# Does diluting with HCl move the bifluoride maximum?

## Question

I have a fluoride salt bath at 1 mol/L and lower its pH with HCl from a 12 mol/L stock. The result I know says that, at fixed total fluoride $C$, $[\mathrm{HF_2^-}]$ is largest when $[\mathrm{HF}]=[\mathrm{F^-}]=x$, that is at $\mathrm{pH}=\mathrm{p}K_1$, with

$$x=\frac{\sqrt{1+2K_2C}-1}{2K_2},\qquad [\mathrm{HF_2^-}]_{\max}=K_2x^2 .$$

But every portion of acid also adds volume, so my $C$ is not fixed. Where does that enter the derivation, and how much does it change the answer?

## Answer

Dilution moves the maximum from $[\mathrm{F^-}]=[\mathrm{HF}]$ to $[\mathrm{F^-}]=(1+\varepsilon)[\mathrm{HF}]$, where $\varepsilon$ is the starting fluoride concentration divided by the acid stock concentration. In the model bath below, the pH of the maximum rises by 0.0348 and the largest bifluoride concentration falls by 5.26 %.

### Premises

Write $h=[\mathrm{HF}]$, $f=[\mathrm{F^-}]$ and $b=[\mathrm{HF_2^-}]$. The equilibria are

$$K_1=\frac{[\mathrm{H^+}]f}{h},\qquad K_2=\frac{b}{hf}.$$

Both constants are written in concentrations and stay fixed while acid is added, and $\mathrm{pH}=-\log_{10}([\mathrm{H^+}]/(1\ \mathrm{mol/L}))$. These three species hold all the fluoride. The salt MF and the HCl are fully dissociated, $\mathrm{M^+}$ and $\mathrm{Cl^-}$ take no part in the equilibria, and volumes add.

### Where fixed $C$ enters

The fluoride balance is

$$h+f+2K_2hf=C .$$

Since $h+f\ge 2\sqrt{hf}=2\sqrt{b/K_2}$, it follows that

$$2\sqrt{b/K_2}+2b\le C .$$

The left side grows with $b$. If $C$ is the same number for every composition being compared, this inequality caps $b$, and the cap is reached at $h=f$. Then $K_1=[\mathrm{H^+}]$, and $2x+2K_2x^2=C$ gives your formula for $x$.

The assumption therefore enters when the right side is treated as a constant. With acid added from a stock, a more acidic composition has a smaller $C$, and the cap itself moves.

### Replacing the constraint

Start with volume $V_0$ of salt solution at concentration $C_0$, and add volume $vV_0$ of HCl at concentration $a$. Then

$$C=\frac{C_0}{1+v},\qquad [\mathrm{Cl^-}]=\frac{av}{1+v}=\frac{C_0-C}{\varepsilon},\qquad \varepsilon=\frac{C_0}{a}.$$

Because $[\mathrm{M^+}]=C$, charge balance without the free $\mathrm{H^+}$ and $\mathrm{OH^-}$ terms reads

$$[\mathrm{Cl^-}]=C-f-b=h+b .$$

This says that each added proton sits in HF or in $\mathrm{HF_2^-}$. Eliminating $[\mathrm{Cl^-}]$ gives $C_0-C=\varepsilon(h+b)$, or

$$(1+\varepsilon)h+f+(2+\varepsilon)K_2hf=C_0 .$$

Now the right side is a constant of the procedure. The same inequality, applied to $(1+\varepsilon)h$ and $f$, puts the maximum at

$$f=(1+\varepsilon)h,\qquad \mathrm{pH}=\mathrm{p}K_1+\log_{10}(1+\varepsilon).$$

Setting $f=y$ and $h=y/(1+\varepsilon)$ in the constraint gives a quadratic equation with the positive root

$$y=\frac{\sqrt{1+AC_0}-1}{A},\qquad A=\frac{(2+\varepsilon)K_2}{1+\varepsilon},\qquad b_{\max}=\frac{K_2y^2}{1+\varepsilon}.$$

At $\varepsilon=0$ this is your result.

### The first correction

Let $b_0(C)=K_2x^2$ be the maximum at fixed $C$, and let $s=\sqrt{1+2K_2C_0}$. Differentiating $2x+2K_2x^2=C$ gives, at $C=C_0$,

$$\frac{db_0}{dC}=\frac{K_2x}{1+2K_2x}=\frac{s-1}{2s}.$$

At the undiluted maximum $h=f$, so $h+b=C_0/2$. To first order, dilution therefore lowers the total fluoride by $\varepsilon C_0/2$. The accompanying shift in $f/h$ adds nothing at this order, because $b$ is stationary with respect to that ratio at fixed $C$. Hence

$$b_{\max}\approx b_0(C_0)-\varepsilon C_0\,\frac{s-1}{4s},
\qquad
\frac{\Delta b}{b_0}\approx-\frac{\varepsilon}{2}\left(1+\frac1s\right).$$

The factor $\varepsilon/2$ is the fractional dilution. The factor $1+1/s$ lies between 1 and 2 and is the logarithmic slope of $b_0$ against $C$: bifluoride falls by a larger fraction than total fluoride does.

The pH correction to the same order is $\varepsilon/\ln 10$.

### Size in your bath

Take an assumed $K_2=$ 4 L/mol. Then $s=$ 3, and the fixed-$C$ formula gives $x=$ 0.250 mol/L and $[\mathrm{HF_2^-}]_{\max}=$ 0.250 mol/L. The table adds a second stock, at 2 mol/L, to show the effect of a more dilute stock.

| Quantity at the maximum | 12 mol/L stock | 2 mol/L stock |
|---|---:|---:|
| $\varepsilon$ | 0.0833 | 0.500 |
| $[\mathrm{F^-}]/[\mathrm{HF}]$ | 1.08 | 1.50 |
| $\mathrm{pH}-\mathrm{p}K_1$ | 0.0348 | 0.176 |
| $[\mathrm{HF_2^-}]_{\max}$ in mol/L | 0.237 | 0.188 |
| Loss from the closed form, % | 5.26 | 24.9 |
| Loss from the first correction, % | 5.56 | 33.3 |

In both columns the first correction overstates the loss.

$\mathrm{pH}-\mathrm{p}K_1$ is varied in the plot of $[\mathrm{HF_2^-}]$ below, for fixed $C=C_0$ and for dilution by each of the two stocks, with $C_0=$ 1 mol/L and $K_2=$ 4 L/mol throughout. The marked maximum moves down and towards higher pH as the stock becomes more dilute. The curves lie further apart on the acidic side, where more stock has been added.

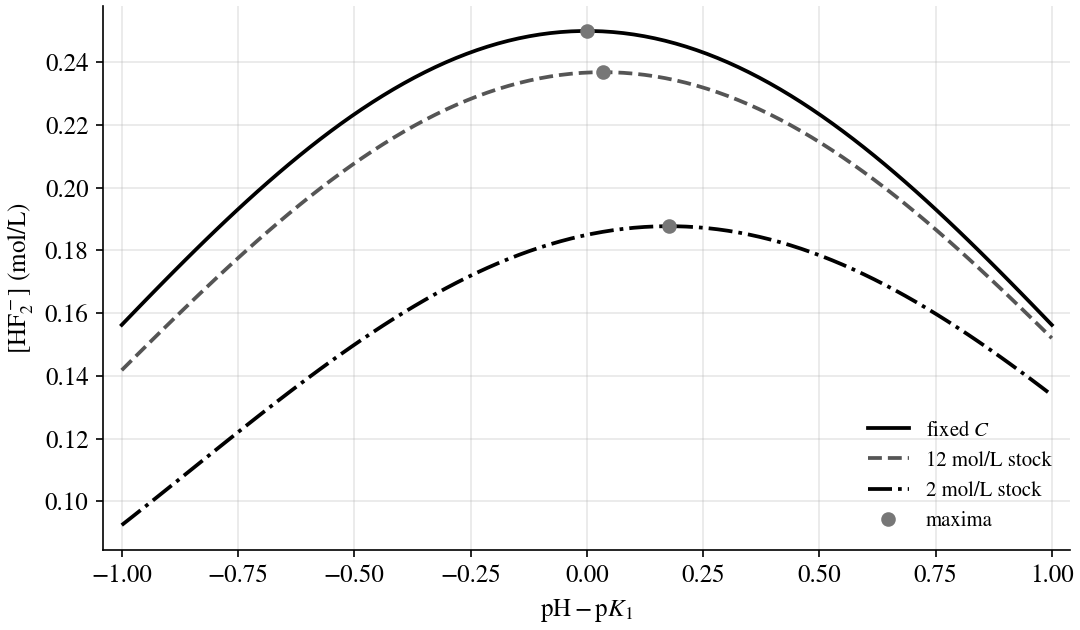

For the dose, charge balance gives the HCl added per mole of fluoride:

$$\theta=\frac{h+b}{C}=\frac12-\frac{\varepsilon h}{2C}.$$

With your stock, $\theta=$ 0.490, which means 40.8 mL of acid per litre of starting solution. The total fluoride is then 0.961 mol/L.

The free protons left out of the charge balance can be checked too. With an assumed $K_1=$ 7 × 10⁻⁴ mol/L, restoring $[\mathrm{H^+}]=K_1h/f$ and maximising again lowers $b_{\max}$ by a further 0.0072 %. This is less than a hundredth of the dilution loss.

### What to do with it

**If you keep adding stock acid,** you can still aim for $\mathrm{pH}=\mathrm{p}K_1$. At that point $h=f$, and the diluted constraint gives

$$b=K_2z^2,\qquad z+K_2z^2=\frac{C_0}{2+\varepsilon}.$$

With your stock this is 0.054 % below the true maximum. The miss is of second order in $\varepsilon$, since you are displaced from a stationary point by an amount of order $\varepsilon$. What needs correcting is the predicted concentration.

**If you need the fixed-$C$ value itself,** make every mixture up to the same final volume from the same amount of fluoride. Total fluoride is then the same for all compositions, and the maximum returns to $h=f$ with $[\mathrm{HF_2^-}]_{\max}=K_2x^2$.